Power split of a narrow-band i-line achromat: limits and scaling

1. Conventions and the power split

Two thin lenses a and b stand in contact in air. Their indices n_a and n_b are taken relative to air, λ is the wavelength, and λ₀ is the operating wavelength. A prime denotes d/dλ at λ₀. Both glasses have n > 1 and normal dispersion, n′ < 0. The total power P = 1/f is positive, with f the focal length at λ₀.

The power of lens i is P_i = (n_i − 1)K_i, where K_i is the curvature of its first surface minus that of its second. K_i does not depend on wavelength, so

dP_i/dλ = n_i′K_i = P_i/V_i, with V_i = (n_i − 1)/n_i′.

V_i is a length, and it is negative under normal dispersion. First-order colour is zero when the total power is stationary at λ₀. The two conditions are

P_a + P_b = P and P_a/V_a + P_b/V_b = 0.

The second gives P_b = −P_a V_b/V_a. Inserting this in the first gives, for V_a ≠ V_b,

P_a = P V_a/(V_a − V_b), P_b = −P V_b/(V_a − V_b).

2. Dimensional analysis

Power is an inverse length along the axis, and V is a length on the wavelength scale. Neither condition converts one scale into the other: multiplying all powers by a common factor, or both V by a common factor, leaves the conditions satisfied. The two scales therefore count as independent dimensions. The ratio P_a/P can depend on V_a and V_b through one dimensionless group alone,

r = V_b/V_a > 0,

and the split becomes

P_a/P = 1/(1 − r), P_b/P = −r/(1 − r).

Doubling the total power doubles both component powers. Doubling both V changes neither.

3. Small, near-unity and large r

Small r: glass b is much more dispersive, relative to n − 1, than glass a. Expanding the geometric series gives

P_a/P = 1 + r + r² + …, P_b/P = −r − r² − ….

The corrector costs little power, and the leading form −r for P_b misses a fraction r of the full value.

r near 1: the glasses are nearly alike. With ε = 1 − r,

P_a/P = 1/ε, P_b/P = −1/ε + 1.

Both powers diverge with opposite signs, while their sum stays at P. The leading form −1/ε for P_b is too large in magnitude by the fraction (1 − r)/r of the full value when r < 1.

Large r: the labels have changed roles, and

P_a/P = −1/r − 1/r² − …, P_b/P = 1 + 1/r + 1/r² + ….

Lens b is now the positive one. Naming the glass with the larger |V| as a brings every case back to 0 < r < 1.

Two crossovers lie in this interval. The corrector's power equals the total power in magnitude when r/(1 − r) = 1, that is, at r = 1/2. The two leading forms for P_b are equally accurate when r = (1 − r)/r. This gives r² + r = 1 and r = (√5 − 1)/2 = 0.618.

4. How r scales with the operating wavelength

A model dispersion ties r to wavelength. Each glass has one resonance at wavelength L:

n² = 1 + Aλ²/(λ² − L²), for λ > L.

Differentiation gives

n′ = −A L² λ/[n(λ² − L²)²].

Replacing A by (n² − 1)(λ² − L²)/λ² leads to

V = −[n/(n + 1)] λ(λ² − L²)/L².

Long wavelengths, λ ≫ L: let m = √(1 + A) be the limiting index. Expanding both n and the bracket λ² − L² to first order in L²/λ² gives

V ≈ −[m/(m + 1)] (λ³/L²)(1 − κL²/λ²), κ = 1 − (m − 1)/(2m²).

Thus |V| grows as λ³, but that growth cancels in the ratio. With

r∞ = [m_b(m_a + 1)/(m_a(m_b + 1))] L_a²/L_b²,

the ratio is

r ≈ r∞[1 − (κ_b L_b² − κ_a L_a²)/λ²].

Close to the resonance of glass b, with L_b > L_a: put λ = L_b + h with h ≪ L_b. Then n_b ≈ √(A_b L_b/(2h)) is large, n_b/(n_b + 1) ≈ 1 − 1/n_b, and

V_b ≈ −2h[1 − √(2h/(A_b L_b))].

V_a stays finite, so r falls to zero in proportion to h. The factor (λ² − L_b²)/λ² equals one half at λ = √2 L_b, which marks the crossover between the two regimes.

5. Small and large bandwidth

Let δ = λ − λ₀ and let ΔP be the change of total power. Since P_a/V_a = P/(V_a − V_b) = −P_b/V_b,

ΔP/P = [D_a(δ) − D_b(δ)]/(V_a − V_b), D_i(δ) = [n_i(λ₀ + δ) − n_i(λ₀)]/n_i′.

Each D_i begins with δ, and these linear terms cancel. Define

q_i = n_i″/n_i′, s_i = n_i‴/n_i′, Δq = q_a − q_b, Δs = s_a − s_b.

The series is then

ΔP/P = [Δq δ²/2 + Δs δ³/6 + …]/(V_a − V_b).

For the model dispersion, differentiating ln|n′| gives

q = 1/λ₀ − n′/n − 4λ₀/(λ₀² − L²).

The quadratic and cubic terms are equal in magnitude at

δ₃ = 3|Δq/Δs|.

For |δ| ≪ δ₃ the quadratic term leads, and the cubic term is its correction by the fraction |δ|/δ₃. If two glasses have Δq = 0, then δ₃ = 0 and the cubic term leads from the start, provided Δs ≠ 0.

6. An error in the dispersion

Suppose the slope n_b′ of the glass supplied is (1 + η) times the design value, while n_b and n_b″ at λ₀ are as designed. The lens shapes are kept. The extra slope of the total power is ηP_b/V_b = −ηP/(V_a − V_b), so to second order in δ

ΔP/P = [−ηδ + Δq δ²/2]/(V_a − V_b).

Here q_b keeps its design value. The linear and quadratic terms are equal in magnitude at

δ× = 2|η/Δq|.

Below δ× the dispersion error dominates, and above it the quadratic colour does. Both terms carry the same factor 1/(V_a − V_b), so the crossover does not depend on the power split when η and Δq are held fixed.

A singlet of glass a with the same total power has the slope P/V_a. The doublet's residual slope is −η/(1 − r) times this value. The doublet therefore has the smaller slope at λ₀ when |η| < |1 − r|. As r approaches 1, the tolerance on dispersion shrinks in proportion to |1 − r|.

7. Usable band for a given focus tolerance

For an object at infinity, the focal shift is Δf = −f ΔP/P to first order in ΔP/P. Take |Δf| ≤ λ₀/(2NA²) as the tolerance, where NA is the image-side numerical aperture. The permitted relative power change is

t = λ₀/(2NA² f).

This group links the axial scale to the wavelength scale. For the singlet, the leading term gives a half-band

δ₁ = |V_a|t.

For a doublet without dispersion error, the quadratic term gives

δ₂ = √(2|V_a − V_b|t/|Δq|).

Hence δ₁ scales as 1/(NA² f), and δ₂ scales as 1/(NA √f).

With a dispersion error, the worse side of the band is the one on which the linear and quadratic terms add. Its limit δ_m satisfies

δ_m² + δ×δ_m = δ₂²,

and the positive root is

δ_m = [−δ× + √(δ×² + 4δ₂²)]/2.

The two regimes follow by expansion:

Small error, δ× ≪ δ₂: δ_m ≈ δ₂ − δ×/2.
Large error, δ× ≫ δ₂: δ_m ≈ (δ₂²/δ×)(1 − δ₂²/δ×²), with the leading term |V_a − V_b|t/|η|.

They meet at δ₂ = δ×, which is reached at

t× = 2η²/(|Δq||V_a − V_b|).

Looser focus tolerances, t > t×, put the lens in the quadratic regime. Tighter ones put it in the regime of the dispersion error. In terms of glass choice, with V_a, Δq, η and t fixed, the same crossover lies at

|1 − r| = 2η²/(|Δq||V_a|t).

8. Numbers for a model crown and flint at the i-line

The operating wavelength is 365 nm. The glasses are models with assumed parameters: A_a = 1.27 and L_a = 95 nm for the crown, and A_b = 1.55 and L_b = 130 nm for the flint. The assumed lens has f = 500 mm and NA = 0.2, and the assumed dispersion error is η = 0.001. All results below belong to this model.

Glass constants:
Crown: n_a = 1.537, V_a = −3043 nm.
Flint: n_b = 1.666, V_b = −1570 nm.
Ratio: r = 0.516.

Power split:
P_a/P = 2.07, so the crown lens has focal length 242 mm.
P_b/P = −1.07, so the flint lens has focal length −469 mm.

The ratio lies between the two crossovers of section 3. The corrector is already stronger than the whole doublet, yet the leading small-r form for P_b is still the more accurate of the two leading forms.

The wavelength lies above √2 L_b = 184 nm, on the long-wave side. There r∞ = 0.546, and the first correction brings the estimate to 0.518, within one percent of the full r. In the long-wavelength limit of this model P_a/P tends to 2.20, and both component powers are larger in magnitude than at the i-line.

Bandwidth scales:
Difference of curvature constants: Δq = 6.56 × 10⁻⁴ nm⁻¹.
Error-to-quadratic crossover: δ× = 3.05 nm.
Quadratic-to-cubic crossover: δ₃ = 108 nm.

Focus tolerance and usable half-bands:
Permitted focal shift: 4.56 µm, or t = 9.12 × 10⁻⁶.
Singlet of crown glass: δ₁ = 0.0278 nm.
Doublet without dispersion error: δ₂ = 6.40 nm.
Doublet with dispersion error: δ_m = 5.06 nm.

Since δ× < δ₂ < δ₃, the doublet works in the quadratic regime. The small-error form δ₂ − δ×/2 gives 4.88 nm. At δ = −δ_m, the complete model dispersion gives a focal shift 1.03 times the tolerance, so the two-term law holds within five percent there.

The crossover tolerance is t× = 2.07 × 10⁻⁶. At the same NA and η, it corresponds to a focal length of 2.20 m, beyond which the dispersion error governs the band. At the present focal length, the same change of regime would occur if the glasses were brought closer together until 1 − r fell from 0.484 to 0.110, with V_a and Δq held fixed.

The two limiting forms of the half-band cross at t×, where each gives 3.05 nm but the full δ_m is only 1.88 nm. The curves show the half-band against the permitted relative power change t for the model crown and flint, with λ₀ = 365 nm and η = 0.001 held fixed. The full δ_m stays below both limits, approaching the dispersion-error form at small t and the quadratic form at large t.

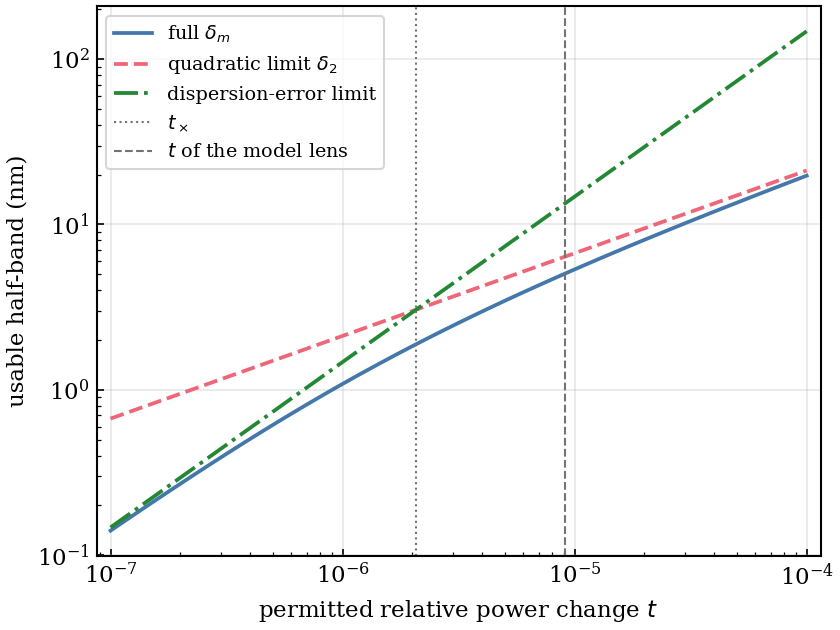

